# Shape factor of the screened image-charge correction

A charged defect treated in a periodic cell interacts with its own images and with the uniform background that neutralises the cell. For a charge $q$ in a simple cubic cell of side $L$, in a host of dielectric constant $\varepsilon$, the correction derived here is

$$
\Delta E=\left[1-\frac{\pi}{3\alpha}\left(1-\frac1\varepsilon\right)\right]\frac{\alpha q^2}{2\varepsilon L},
$$

where $\alpha$ is a lattice constant of the simple cubic array, evaluated below. The bracket is the shape factor.

## 1. Premises and conventions

Gaussian units are used. The cell is a cube centred on the defect, and $\Delta E=E_{\rm iso}-E_{\rm per}$ is the energy to be added to the energy per periodic cell to obtain that of the isolated defect. The premises are:

1. The defect carries a point charge $q$. In the periodic system a background of density $-q/L^3$ neutralises each cell.
2. The host is a linear, homogeneous and isotropic medium with one dielectric constant $\varepsilon\ge 1$ at all wavelengths.
3. The electrostatic potential of the periodic system has zero average over the cell. That of the isolated system vanishes at infinity.
4. The image energy is expanded in moments of the charge in the cell. Terms with the explicit powers $L^{-1}$ and $L^{-3}$ are kept.
5. The moments are those of the defect charge together with its screening charge, and the image interaction between cells carries the factor $1/\varepsilon$.

Premise 5 is a closure of the model. Section 4 shows which part of the result rests on it.

## 2. Potential of the periodic unit charge

Let $G(\mathbf r)$ be the potential, in vacuum, of unit point charges at the lattice points $\mathbf R$ with their neutralising background:

$$
\nabla^2G=-4\pi\left[\sum_{\mathbf R}\delta(\mathbf r-\mathbf R)-\frac1{L^3}\right],\qquad \int_{\rm cell}G\,d^3r=0. \tag{1}
$$

These conditions fix $G$: the difference of two solutions is periodic and harmonic, hence constant, and its zero average makes it vanish. For any $\eta>0$ the solution is

$$
G(\mathbf r)=\sum_{\mathbf R}\frac{{\rm erfc}(\eta|\mathbf r-\mathbf R|)}{|\mathbf r-\mathbf R|}
+\frac{4\pi}{L^3}\sum_{\mathbf k\ne0}\frac{e^{-k^2/4\eta^2}}{k^2}e^{i\mathbf k\cdot\mathbf r}-\frac{\pi}{\eta^2L^3}. \tag{2}
$$

To verify this, apply the Laplacian. The first sum gives $-4\pi$ times the point charges plus $4\pi$ times normalised Gaussians centred on the lattice points. The second sum gives $-4\pi$ times the same Gaussians, without their average $1/L^3$. The total is the right side of (1). The average also vanishes, because

$$
\int\frac{{\rm erfc}(\eta r)}{r}\,d^3r=4\pi\int_0^\infty r\,{\rm erfc}(\eta r)\,dr=\frac{\pi}{\eta^2},
$$

which the last term of (2) cancels.

Now remove the Coulomb potential of the charge at the origin and write $g(\mathbf r)=G(\mathbf r)-1/r$. This function is smooth near the origin. Its value there defines $\alpha$ through $g(0)=-\alpha/L$.

With $\eta=\gamma/L$ and $\mathbf k=2\pi\mathbf n/L$, where $\mathbf n$ has integer components, and with ${\rm erfc}(\eta r)/r-1/r\to-2\eta/\sqrt\pi$ as $r\to0$, equation (2) gives

$$
\alpha=\frac{2\gamma}{\sqrt\pi}+\frac{\pi}{\gamma^2}-\sum_{\mathbf n\ne0}\left[\frac{{\rm erfc}(\gamma n)}{n}+\frac{e^{-\pi^2n^2/\gamma^2}}{\pi n^2}\right]. \tag{3}
$$

The choice $\gamma=\sqrt\pi$ turns the first two terms into $2+1=3$. Summation over the shells of $\mathbf n$ yields $\alpha=$ 2.837.

The next terms of $g$ follow from symmetry. Inversion removes all odd powers. A quadratic form that is invariant under the cubic group is proportional to $r^2$. Equation (1) gives $\nabla^2g=4\pi/L^3$ near the origin, and $\nabla^2r^2=6$, so the coefficient of $r^2$ is $2\pi/(3L^3)$. Since $g$ has the form $L^{-1}f(\mathbf r/L)$, the fourth-order terms carry $L^{-5}$:

$$
G(\mathbf r)=\frac1r-\frac{\alpha}{L}+\frac{2\pi r^2}{3L^3}+O\!\left(\frac{r^4}{L^5}\right). \tag{4}
$$

## 3. Image energy of a charge distribution

Let $\rho(\mathbf r)$ be a source density in the cell with

$$
q=\int\rho\,d^3r,\qquad \mathbf p=\int\mathbf r\rho\,d^3r,\qquad Q=\int r^2\rho\,d^3r.
$$

In vacuum its periodic potential is $\phi(\mathbf r)=\int G(\mathbf r-\mathbf r')\rho(\mathbf r')\,d^3r'$. The energy per cell is half the integral of the total density times $\phi$. The background density is constant and $\phi$ has zero average, so the background contributes nothing to this integral. Hence

$$
E_{\rm per}=\frac12\iint\rho(\mathbf r)\rho(\mathbf r')\,G(\mathbf r-\mathbf r')\,d^3r\,d^3r'.
$$

The isolated energy has the same form with $1/|\mathbf r-\mathbf r'|$ in place of $G$. In the difference this Coulomb part cancels, including the self-energy of any point charge. What remains is

$$
E_{\rm iso}-E_{\rm per}=-\frac12\iint\rho(\mathbf r)\rho(\mathbf r')\,g(\mathbf r-\mathbf r')\,d^3r\,d^3r'.
$$

The quadratic term of $g$ requires the pair integral

$$
\frac12\iint\rho(\mathbf r)\rho(\mathbf r')\left(r^2+r'^2-2\,\mathbf r\cdot\mathbf r'\right)d^3r\,d^3r'=qQ-p^2. \tag{5}
$$

With the truncation of premise 4, the vacuum result is therefore

$$
E_{\rm iso}-E_{\rm per}=\frac{\alpha q^2}{2L}-\frac{2\pi}{3L^3}\left(qQ-p^2\right).
$$

In the medium of premise 2, Poisson's equation for the source reads $\varepsilon\nabla^2\phi=-4\pi\rho_{\rm source}$. Every potential is thus divided by $\varepsilon$, and so is the energy $\frac12\int\rho_{\rm source}\phi\,d^3r$. For a distribution without dipole moment,

$$
\Delta E=\frac{\alpha q^2}{2\varepsilon L}-\frac{2\pi qQ}{3\varepsilon L^3}. \tag{6}
$$

## 4. Screening charge and its second moment

The source density in the periodic cell is the point charge with its background,

$$
\rho_{\rm source}=q\,\delta(\mathbf r)-\frac{q}{L^3}.
$$

Since $\nabla\cdot\mathbf D=4\pi\rho_{\rm source}$ and $\mathbf D=\varepsilon\mathbf E$, the total charge density is $\rho_{\rm source}/\varepsilon$. The screening density is the total minus the source:

$$
\rho_{\rm scr}=-\left(1-\frac1\varepsilon\right)\rho_{\rm source}
=-\left(1-\frac1\varepsilon\right)q\,\delta(\mathbf r)+\left(1-\frac1\varepsilon\right)\frac{q}{L^3}.
$$

The first part reduces the point charge to $q/\varepsilon$. The second part is spread uniformly over the cell and has the sign of $q$. Defect charge and screening charge together, without the neutralising background, have the density

$$
n(\mathbf r)=\frac q\varepsilon\,\delta(\mathbf r)+\left(1-\frac1\varepsilon\right)\frac q{L^3}. \tag{7}
$$

Its integral over the cell is $q/\varepsilon+q(1-1/\varepsilon)=q$, so the total charge in (6) is unchanged. Its dipole moment vanishes because the cube is symmetric under inversion about the defect.

The point charge at the centre contributes nothing to the second moment. For the uniform part, each Cartesian direction gives the same integral:

$$
\int_{\rm cube}r^2\,d^3r=3L^2\int_{-L/2}^{L/2}x^2\,dx=3L^2\cdot\frac{L^3}{12}=\frac{L^5}{4}.
$$

The second moment of $n$ is therefore

$$
Q=\left(1-\frac1\varepsilon\right)\frac{qL^2}{4}. \tag{8}
$$

Premise 5 enters here: $n$ supplies the moments in (6). If the bare point source were used instead, $Q$ would be zero and (6) would reduce to $\alpha q^2/(2\varepsilon L)$. The departure of the shape factor from 1 thus rests on premise 5.

## 5. Shape factor

Insertion of (8) into the second term of (6) gives

$$
-\frac{2\pi q}{3\varepsilon L^3}\left(1-\frac1\varepsilon\right)\frac{qL^2}{4}
=-\frac{\pi q^2}{6\varepsilon L}\left(1-\frac1\varepsilon\right).
$$

Division by the first term, $\alpha q^2/(2\varepsilon L)$, produces the ratio $-(\pi/3\alpha)(1-1/\varepsilon)$. Hence

$$
\boxed{\Delta E=\left[1-\frac{\pi}{3\alpha}\left(1-\frac1\varepsilon\right)\right]\frac{\alpha q^2}{2\varepsilon L}} \tag{9}
$$

with $\pi/(3\alpha)=$ 0.369 for the simple cubic cell.

The second moment grows as $L^2$, so the term with the explicit power $L^{-3}$ ends up proportional to $L^{-1}$. The shape factor is consequently independent of $L$. The order of the expansion refers to the explicit powers at fixed moments. Fourth moments of the uniform charge grow as $L^4$, and their terms with $L^{-5}$ can likewise contribute at $L^{-1}$. Their omission is part of premise 4.

At $\varepsilon=1$ there is no screening charge and the bracket equals 1. As $\varepsilon$ increases, the bracket falls towards $1-\pi/(3\alpha)$. The correction depends on $q^2$ and is the same for either sign of the defect charge.

The shape factor falls most steeply near $\varepsilon=1$ and has covered half of the way to its limit at $\varepsilon=2$. The plot shows it as a function of $\varepsilon$, with $\alpha$ fixed at its simple cubic value, together with the limit 0.631 for large $\varepsilon$.

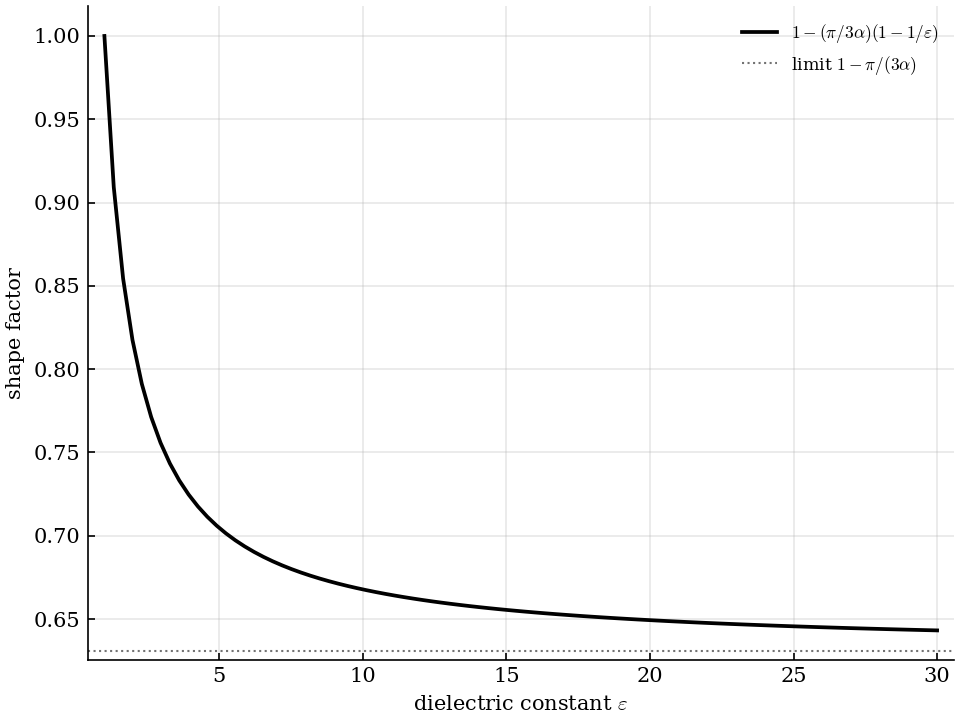

## 6. Doubly charged oxygen vacancy in MgO

Consider a cubic MgO cell of 216 atomic sites with one oxygen site vacant and a defect charge $q=+2e$. The cell is a $3\times3\times3$ array of conventional rock-salt cells, each with 8 sites. The lattice parameter is assumed to be 4.2 Å, which makes $L=$ 12.6 Å.

The ions are taken to respond to the defect charge, so $\varepsilon$ is the static dielectric constant. Its compiled room-temperature value is 9.8 (Hong 2013). In SI quantities, $q^2$ in (9) becomes $4e^2/(4\pi\varepsilon_0)$.

| Quantity | Value |
|---|---|
| First term, $\alpha q^2/(2\varepsilon L)$ | 0.662 eV |
| Shape factor | 0.669 |
| Correction $\Delta E$ | 0.442 eV |

The uniform screening charge lowers the correction by 0.219 eV relative to the first term. In this model, with its assumed lattice parameter, the isolated vacancy lies 0.442 eV above the energy obtained from the periodic cell.